Dear colleague,

Two atoms that are both excited at the start decay through two parallel cascades, one through the symmetric and one through the antisymmetric state with a single excitation. I derive for you the populations along these cascades and the total photon emission rate, take the Dicke limit of small separation, and evaluate the result for a model of two Yb atoms in adjacent lattice sites.

\subsection*{Premises and conventions}

(i) The atoms $j=1,2$ are identical two-level systems with ground state $|g\rangle$, excited state $|e\rangle$, transition angular frequency $\omega_0$ and no permanent dipole moment. Both have the transition dipole $\wp\,\mathbf u$, with $\wp$ real and $\mathbf u$ a real unit vector. They sit at fixed points $\mathbf r_1$ and $\mathbf r_2$, a distance $d>0$ apart, and $\mathbf u$ makes the angle $\theta$ with the line joining them. I write $\sigma_j=|g\rangle\langle e|_j$ and $x=\omega_0d/c$, and use SI units.

(ii) The atoms couple to the electromagnetic field of free space in the electric-dipole approximation. I take the multipolar form of the coupling, in which the field carries the whole interaction between separated atoms. At $t=0$ the field is in its vacuum $|0\rangle$ and the atoms are in $|ee\rangle$. No drive acts afterwards.

(iii) I treat the coupling to second order with the field kept in its vacuum (Born approximation), drop the memory of the field (Markov approximation), and drop terms oscillating at $2\omega_0$ (secular approximation). The range adopted for these approximations is
\begin{equation}\label{range}
\Gamma,\ |\Omega_{12}|\ \ll\ \omega_0,\ c/d .
\end{equation}
Here $\Gamma$ is the decay rate of the excited-state population of an isolated atom, and $\hbar\Omega_{12}$ is the exchange energy of the pair. Both are derived below.

\subsection*{The vacuum field at the two atoms}

In the interaction picture the coupling is $\hbar V(t)$, with
\begin{equation}
V(t)=\sum_jX_j(t)B_j(t),\qquad X_j(t)=\sigma_je^{-i\omega_0t}+\sigma_j^\dagger e^{i\omega_0t},
\end{equation}
and $B_j(t)=-\wp\,\mathbf u\cdot\mathbf E(\mathbf r_j,t)/\hbar$. In a quantisation volume $\mathcal V$, with real polarisation vectors $\mathbf e$, annihilation operators $b_{\mathbf{ke}}$ and $\omega=ck$, the field is
\begin{equation}
\mathbf E(\mathbf r,t)=\sum_{\mathbf k,\mathbf e}\sqrt{\frac{\hbar\omega}{2\varepsilon_0\mathcal V}}\;\mathbf e\left(b_{\mathbf{ke}}e^{i(\mathbf k\cdot\mathbf r-\omega t)}+\text{h.c.}\right).
\end{equation}
At second order we need the correlation $C_{ij}(\tau)=\langle0|B_i(t)B_j(t-\tau)|0\rangle$. For the direction $\mathbf n=\mathbf k/k$, the sum of $(\mathbf e\cdot\mathbf u)^2$ over the two polarisations is $1-(\mathbf n\cdot\mathbf u)^2$. The sum over $\mathbf k$ becomes $\mathcal V(2\pi c)^{-3}\int\omega^2d\omega\int d^2n$. Hence
\begin{equation}\label{corr}
C_{ij}(\tau)=\int_0^\infty\frac{d\omega}{2\pi}\,\gamma_{ij}(\omega)e^{-i\omega\tau},\qquad
\gamma_{ij}(\omega)=\frac{\wp^2\omega^3}{3\pi\varepsilon_0\hbar c^3}\,f(\xi),
\end{equation}
where $\xi$ is the length of $\boldsymbol\xi=\omega(\mathbf r_i-\mathbf r_j)/c$ and
\begin{equation}\label{fint}
f(\xi)=\frac{3}{8\pi}\int d^2n\,\bigl[1-(\mathbf n\cdot\mathbf u)^2\bigr]e^{i\mathbf n\cdot\boldsymbol\xi}.
\end{equation}
The weight $(3/8\pi)[1-(\mathbf n\cdot\mathbf u)^2]$ is non-negative, even in $\mathbf n$ and normalised to one. Thus $f$ is an average of $\cos(\mathbf n\cdot\boldsymbol\xi)$, and $\gamma_{ij}$ is real and symmetric. We have $f(0)=1$, while $|f|<1$ for $\xi>0$, because the cosine then reaches $\pm1$ on a set of zero solid angle.

To do the integral, note that the plain angular average of $e^{i\mathbf n\cdot\boldsymbol\xi}$ is $j_0=\sin\xi/\xi$, and that the factor $-(\mathbf n\cdot\mathbf u)^2$ is produced by $(\mathbf u\cdot\nabla_{\boldsymbol\xi})^2$. On a radial function this operator gives $j_0''\cos^2\theta+(j_0'/\xi)\sin^2\theta$. With $j_0''=-j_0-2j_0'/\xi$ we obtain
\begin{equation}\label{f}
f(\xi)=\frac32\left[\sin^2\theta\,\frac{\sin\xi}{\xi}+(1-3\cos^2\theta)\left(\frac{\cos\xi}{\xi^2}-\frac{\sin\xi}{\xi^3}\right)\right].
\end{equation}

\subsection*{The master equation}

The first-order term in the evolution of the atomic density operator $\rho$ vanishes, since $\langle0|B_j|0\rangle=0$. Premise (iii) leaves the Born--Markov equation, with the trace taken over the field:
\begin{equation}
\dot\rho=-\int_0^\infty d\tau\,\mathrm{Tr}_F\bigl[V(t),[V(t-\tau),\rho\otimes|0\rangle\langle0|]\bigr].
\end{equation}
The double commutator has four terms, which form two Hermitian-conjugate pairs. Inserting $X_j$ and dropping the terms with $e^{\pm2i\omega_0t}$ gives
\begin{equation}
\dot\rho=\sum_{ij}\Bigl[K^+_{ij}\bigl(\sigma_j\rho\sigma_i^\dagger-\sigma_i^\dagger\sigma_j\rho\bigr)+K^-_{ij}\bigl(\sigma_j^\dagger\rho\sigma_i-\sigma_i\sigma_j^\dagger\rho\bigr)\Bigr]+\text{h.c.},
\end{equation}
where $K^\pm_{ij}=\int_0^\infty C_{ij}(\tau)e^{\pm i\omega_0\tau}d\tau$. Now use $\int_0^\infty e^{-i\nu\tau}d\tau=\pi\delta(\nu)-i\,\mathrm P(1/\nu)$, with P the principal value. The spectrum in \eqref{corr} lies at positive frequencies, so the delta function contributes to $K^+$ and not to $K^-$:
\begin{equation}
K^+_{ij}=\tfrac12\Gamma_{ij}+iS^+_{ij},\qquad K^-_{ij}=iS^-_{ij},\qquad
S^\pm_{ij}=-\mathrm P\!\int_0^\infty\frac{d\omega}{2\pi}\frac{\gamma_{ij}(\omega)}{\omega\mp\omega_0}.
\end{equation}
The rates $\Gamma_{ij}=\gamma_{ij}(\omega_0)$ are
\begin{equation}\label{rates}
\Gamma_{11}=\Gamma_{22}=\Gamma=\frac{\wp^2\omega_0^3}{3\pi\varepsilon_0\hbar c^3},\qquad \Gamma_{12}=\Gamma_{21}=\Gamma f(x).
\end{equation}

Because $S^\pm_{ij}$ is real and symmetric, its terms with $\rho$ in the middle cancel against their conjugates, and the rest form a commutator. The parts with $i=j$, defined with a high-frequency cutoff, shift both transition frequencies equally, and I count this shift in $\omega_0$. The parts with $i\ne j$ combine into $\Omega_{12}=S^+_{12}+S^-_{12}$, since operators of different atoms commute. We arrive at
\begin{equation}\label{master}
\dot\rho=-i\Omega_{12}\bigl[\sigma_1^\dagger\sigma_2+\sigma_2^\dagger\sigma_1,\rho\bigr]
+\sum_{ij}\Gamma_{ij}\Bigl(\sigma_j\rho\sigma_i^\dagger-\tfrac12\{\sigma_i^\dagger\sigma_j,\rho\}\Bigr).
\end{equation}

You need $\Omega_{12}$ to check the range \eqref{range}. Continued to negative frequencies, $\gamma_{12}(\omega)$ is odd, so $S^+_{12}$ and $S^-_{12}$ join into one integral over the whole real axis. By \eqref{f}, $\xi^3f(\xi)=\mathrm{Im}[p(\xi)e^{i\xi}]$ with the polynomial $p(\xi)=\frac32[\xi^2\sin^2\theta+(1-3\cos^2\theta)(i\xi-1)]$. Therefore
\begin{equation}
\Omega_{12}=-\frac{\Gamma}{2\pi x^3}\,\mathrm{Im}\,\mathrm P\!\int_{-\infty}^\infty\frac{p(\xi)e^{i\xi}}{\xi-x}\,d\xi ,
\end{equation}
where a smooth cutoff is understood and is removed at the end. Split $p(\xi)/(\xi-x)$ into $p(x)/(\xi-x)$ and a polynomial. The polynomial contributes nothing, because its Fourier transform is concentrated at zero argument, and the pole term gives $i\pi p(x)e^{ix}$. Thus
\begin{equation}\label{shift}
\Omega_{12}=-\frac{3\Gamma}{4}\left[\sin^2\theta\,\frac{\cos x}{x}-(1-3\cos^2\theta)\left(\frac{\sin x}{x^2}+\frac{\cos x}{x^3}\right)\right].
\end{equation}

\subsection*{Two decay channels}

The matrix $\Gamma_{ij}$ has the eigenvectors $(1,\pm1)/\sqrt2$ and the eigenvalues
\begin{equation}
\Gamma_s=\Gamma+\Gamma_{12},\qquad \Gamma_a=\Gamma-\Gamma_{12},\qquad \Gamma_s+\Gamma_a=2\Gamma .
\end{equation}
Both are positive for $d>0$, since $|f(x)|<1$. Define the states $|s\rangle,|a\rangle=(|eg\rangle\pm|ge\rangle)/\sqrt2$, with atom 1 written first, and the operators $L_{s,a}=(\sigma_1\pm\sigma_2)/\sqrt2$. Applying these operators to the four states $|ee\rangle,|s\rangle,|a\rangle,|gg\rangle$ shows that
\begin{equation}\label{jumps}
L_s=|s\rangle\langle ee|+|gg\rangle\langle s|,\qquad
L_a=-|a\rangle\langle ee|+|gg\rangle\langle a| .
\end{equation}
The exchange operator swaps $|eg\rangle$ and $|ge\rangle$ and annihilates $|ee\rangle$ and $|gg\rangle$, so it equals $|s\rangle\langle s|-|a\rangle\langle a|$. Equation \eqref{master} becomes
\begin{equation}\label{diag}
\dot\rho=-i\Omega_{12}\bigl[|s\rangle\langle s|-|a\rangle\langle a|,\rho\bigr]
+\sum_{m=s,a}\Gamma_m\Bigl(L_m\rho L_m^\dagger-\tfrac12\{L_m^\dagger L_m,\rho\}\Bigr).
\end{equation}

Suppose that $\rho$ is diagonal in this basis, with populations $\rho_{ee},\rho_{ss},\rho_{aa},\rho_{gg}$. The commutator then vanishes, and \eqref{jumps} gives, for $m=s,a$,
\begin{equation}
L_m^\dagger L_m=|ee\rangle\langle ee|+|m\rangle\langle m|,\qquad
L_m\rho L_m^\dagger=\rho_{ee}|m\rangle\langle m|+\rho_{mm}|gg\rangle\langle gg| .
\end{equation}
The right side of \eqref{diag} is therefore diagonal too. Your initial state $|ee\rangle\langle ee|$ is diagonal, and a linear differential equation has a unique solution for given initial data, so $\rho$ stays diagonal. The shift $\Omega_{12}$ drops out of its evolution, and the populations obey
\begin{equation}\label{rateeq}
\begin{aligned}
\dot\rho_{ee}&=-2\Gamma\rho_{ee}, &\qquad \dot\rho_{ss}&=\Gamma_s(\rho_{ee}-\rho_{ss}),\\
\dot\rho_{aa}&=\Gamma_a(\rho_{ee}-\rho_{aa}), & \dot\rho_{gg}&=\Gamma_s\rho_{ss}+\Gamma_a\rho_{aa}.
\end{aligned}
\end{equation}
These describe the cascade $|ee\rangle\to|s\rangle\to|gg\rangle$, with the rate $\Gamma_s$ at both steps, and the cascade $|ee\rangle\to|a\rangle\to|gg\rangle$, with the rate $\Gamma_a$ at both steps.

\subsection*{The populations}

With $\rho_{ee}(0)=1$ the first equation gives
\begin{equation}\label{ee}
\rho_{ee}(t)=e^{-2\Gamma t},
\end{equation}
whatever the separation. Multiply the second equation by $e^{\Gamma_st}$ and use $2\Gamma-\Gamma_s=\Gamma_a$. It becomes $d(e^{\Gamma_st}\rho_{ss})/dt=\Gamma_se^{-\Gamma_at}$, and integration from $\rho_{ss}(0)=0$ yields
\begin{equation}\label{factor}
\rho_{ss}(t)=\Gamma_se^{-\Gamma_st}\,\frac{1-e^{-\Gamma_at}}{\Gamma_a}.
\end{equation}
In terms of $\Gamma$ and $\Gamma_{12}$ this is
\begin{equation}\label{ss}
\rho_{ss}(t)=\frac{\Gamma+\Gamma_{12}}{\Gamma-\Gamma_{12}}\Bigl[e^{-(\Gamma+\Gamma_{12})t}-e^{-2\Gamma t}\Bigr].
\end{equation}
The equation for $\rho_{aa}$ and its initial value follow from those for $\rho_{ss}$ by $\Gamma_{12}\to-\Gamma_{12}$, so
\begin{equation}\label{aa}
\rho_{aa}(t)=\frac{\Gamma-\Gamma_{12}}{\Gamma+\Gamma_{12}}\Bigl[e^{-(\Gamma-\Gamma_{12})t}-e^{-2\Gamma t}\Bigr].
\end{equation}
Both populations are positive for $t>0$, since $\Gamma_s$ and $\Gamma_a$ lie between $0$ and $2\Gamma$. The four equations \eqref{rateeq} sum to zero, so $\rho_{gg}=1-\rho_{ee}-\rho_{ss}-\rho_{aa}$. The probability that the pair takes the path through $|m\rangle$ is the integrated flow into that state,
\begin{equation}\label{branch}
P_m=\int_0^\infty\Gamma_m\rho_{ee}\,dt=\frac{\Gamma_m}{2\Gamma}.
\end{equation}

\subsection*{The emission rate}

Let $I(t)$ be the number of photons emitted per unit time, summed over all directions and polarisations. Each step of a cascade removes one atomic excitation and creates one photon. Hence $I=-\dot N$, where $N=2\rho_{ee}+\rho_{ss}+\rho_{aa}$ is the mean number of excitations, and \eqref{rateeq} gives
\begin{equation}\label{Idef}
I=2\Gamma\rho_{ee}+\Gamma_s\rho_{ss}+\Gamma_a\rho_{aa}=\Gamma N+\Gamma_{12}(\rho_{ss}-\rho_{aa}).
\end{equation}
The last term is the interference of the two dipoles, since $\rho_{ss}-\rho_{aa}=\langle\sigma_1^\dagger\sigma_2+\sigma_2^\dagger\sigma_1\rangle$.

Insert the populations. The coefficient of $e^{-2\Gamma t}$ is $2\Gamma-(\Gamma_s^3+\Gamma_a^3)/(\Gamma_s\Gamma_a)$, in which $\Gamma_s^3+\Gamma_a^3=2\Gamma^3+6\Gamma\Gamma_{12}^2$ and $\Gamma_s\Gamma_a=\Gamma^2-\Gamma_{12}^2$. The result is
\begin{equation}\label{I}
I(t)=\frac{\Gamma_s^2}{\Gamma_a}e^{-\Gamma_st}+\frac{\Gamma_a^2}{\Gamma_s}e^{-\Gamma_at}-\frac{8\Gamma\Gamma_{12}^2}{\Gamma^2-\Gamma_{12}^2}e^{-2\Gamma t}.
\end{equation}
It starts from $I(0)=2\Gamma$ and integrates to $N(0)-N(\infty)=2$ photons. It is even in $\Gamma_{12}$, so you cannot read the sign of $\Gamma_{12}$ from the total rate. For $\Gamma_{12}=0$ it reduces to the rate of two independent atoms, $I_0(t)=2\Gamma e^{-\Gamma t}$.

For the slope, differentiate \eqref{Idef} with the help of \eqref{rateeq}, and use $\Gamma_s^2+\Gamma_a^2-4\Gamma^2=-2\Gamma_s\Gamma_a$:
\begin{equation}\label{slope}
\dot I=-2\Gamma_s\Gamma_a\rho_{ee}-\Gamma_s^2\rho_{ss}-\Gamma_a^2\rho_{aa},\qquad
\dot I(0)=-2(\Gamma^2-\Gamma_{12}^2).
\end{equation}
No term is positive and the first is negative. The total rate thus falls monotonically at every $d>0$, and it has no delayed maximum. The initial slope exceeds the independent value $-2\Gamma^2$ by $2\Gamma_{12}^2$. This excess comes from the interference term of \eqref{Idef}, because $\rho_{ss}-\rho_{aa}$ starts as $2\Gamma_{12}t$.

The mean emission time $\bar t=\frac12\int_0^\infty tI\,dt$ equals $\frac12\int_0^\infty N\,dt$, by partial integration. Since $\rho_{ss}$ and $\rho_{aa}$ vanish at $t=0$ and at infinity, integrating \eqref{rateeq} shows that each has the same time integral as $\rho_{ee}$, namely $1/(2\Gamma)$. Therefore
\begin{equation}\label{mean}
\bar t=\frac12\,(2+1+1)\,\frac1{2\Gamma}=\frac1\Gamma .
\end{equation}
The mean emission time thus gives you $\Gamma$ at any separation in the range \eqref{range}, and the initial slope then gives you $|\Gamma_{12}|$.

\subsection*{The Dicke limit}

For small $x$, expansion of \eqref{f} and \eqref{shift} gives
\begin{equation}
\frac{\Gamma_a}{\Gamma}=\frac{2-\cos^2\theta}{10}\,x^2+O(x^4),\qquad
\frac{\Omega_{12}}{\Gamma}=\frac{3(1-3\cos^2\theta)}{4x^3}+O(x^{-1}).
\end{equation}
The Dicke limit is $\Gamma_{12}\to\Gamma$ at fixed $\Gamma t$. It is approached within the range \eqref{range} when $(\Gamma/\omega_0)^{1/3}\ll x\ll1$. In \eqref{factor} we then have $\Gamma_s\to2\Gamma$ and $(1-e^{-\Gamma_at})/\Gamma_a\to t$. By \eqref{aa}, $\rho_{aa}$ is bounded by $\Gamma_a/\Gamma_s$, which tends to zero. Hence $\rho_{ss}\to2\Gamma t\,e^{-2\Gamma t}$ and $\rho_{aa}\to0$, and \eqref{Idef} tends to
\begin{equation}\label{dicke}
I_D(t)=2\Gamma(1+2\Gamma t)\,e^{-2\Gamma t},\qquad \dot I_D(t)=-8\Gamma^3t\,e^{-2\Gamma t}.
\end{equation}
The initial slope is zero, in agreement with \eqref{slope}. In this limit $|ee\rangle$ and $|s\rangle$ both radiate at the rate $2\Gamma$, so the first emission leaves the rate unchanged.

The curve \eqref{dicke} still carries two photons, but its mean emission time is $3/(4\Gamma)$. The difference from \eqref{mean} belongs to the second photon of the antisymmetric path. That path has the probability $\Gamma_a/(2\Gamma)$ and delays this photon by $1/\Gamma_a$ on average. It contributes half the product, $1/(4\Gamma)$, to $\bar t$ for every $\Gamma_a>0$, and the limit at fixed $\Gamma t$ removes this contribution.

\subsection*{Two Yb atoms in adjacent sites}

For your pair on the line at $\lambda=2\pi c/\omega_0=556$~nm, I take the two-level model of premise (i) with three assumed parameters: a linewidth $\Gamma/2\pi=200$~kHz, a site spacing $d=250$~nm, and dipoles along the line joining the sites, $\theta=0$. The numbers that follow belong to this model.

The separation corresponds to $x=2.83$. Equations \eqref{f}, \eqref{rates} and \eqref{shift} give
\begin{equation}
\frac{\Gamma_{12}}{\Gamma}=\frac{3(\sin x-x\cos x)}{x^3}=0.399,\qquad
\frac{\Omega_{12}}{2\pi}=0.95\ \text{kHz}.
\end{equation}
Thus $|\Omega_{12}|<\Gamma$. The lifetime $1/\Gamma=796$~ns is to be compared with $1/\omega_0=0.295$~fs and $d/c=0.834$~fs, so the inequalities \eqref{range} hold.

The doubly excited state lives for $1/(2\Gamma)=398$~ns. By \eqref{branch} the pair then enters $|s\rangle$ with probability $0.699$ and stays there for $1/\Gamma_s=569$~ns on average. With probability $0.301$ it enters $|a\rangle$ and stays for $1/\Gamma_a=1323$~ns. The initial slope of the emission rate is $1-\Gamma_{12}^2/\Gamma^2=0.841$ times that of independent atoms. Equations \eqref{ss}, \eqref{aa} and \eqref{I} give the following course of the decay.

\begin{center}
\begin{tabular}{cccccc}
$\Gamma t$ & $t$ (ns) & $\rho_{ss}$ & $\rho_{aa}$ & $I/2\Gamma$ & $I/I_0$\\ \hline
1/2 & 398 & 0.3001 & 0.1601 & 0.6259 & 1.032\\
1 & 796 & 0.2596 & 0.1775 & 0.3702 & 1.006\\
2 & 1592 & 0.0992 & 0.1213 & 0.1242 & 0.917\\
4 & 3183 & 0.0079 & 0.0386 & 0.0175 & 0.953\\
6 & 4775 & 0.0005 & 0.0116 & 0.0039 & 1.560
\end{tabular}
\end{center}

The difference $I-I_0$ is a sum of four exponentials with distinct rates, so by Rolle's theorem it has at most three real zeros. One is $t=0$, and solving $I=I_0$ numerically gives the other two, $t_1=856$~ns and $t_2=3420$~ns. Before $t_1$ the pair is brighter than two independent atoms, by up to $3.2$\,\%. Between $t_1$ and $t_2$ it is dimmer, by up to $12$\,\%. After $t_2$ it is brighter again, and the decay approaches a single exponential with the rate $\Gamma_a$ of the antisymmetric state. This last interval holds on average $N(t_2)=0.038$ of the two photons emitted each time you prepare $|ee\rangle$.

The plot below shows you $I/I_0$ against time for the Yb pair, with $\Gamma_{12}/\Gamma=0.399$ and $1/\Gamma=796$~ns, together with the Dicke limit $I_D/I_0$ for the same $\Gamma$. The curve of the pair falls below one at $t_1$ and rises above it again at $t_2$, as the slow decay of $|a\rangle$ takes over. The Dicke curve has a larger early excess, but it crosses one only once and keeps falling, because that limit removes the antisymmetric path.

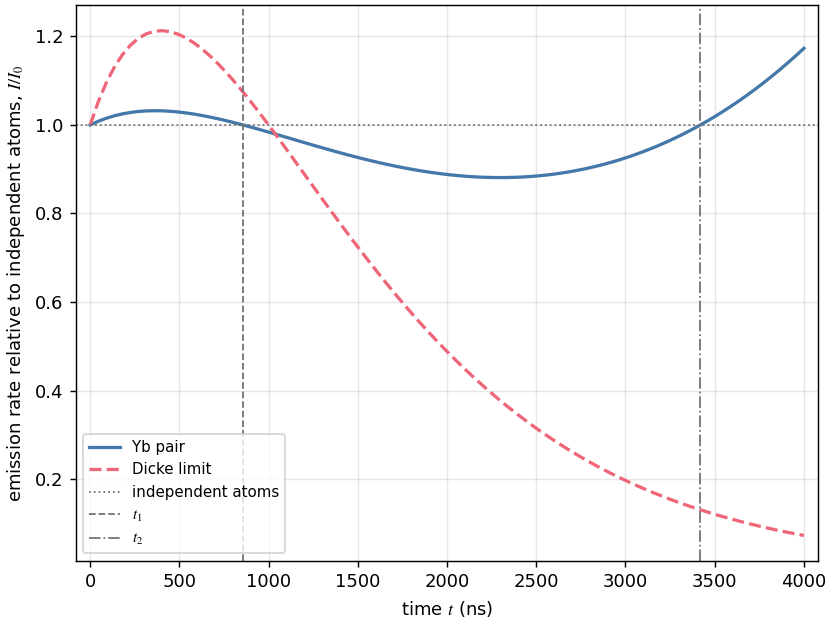

With best regards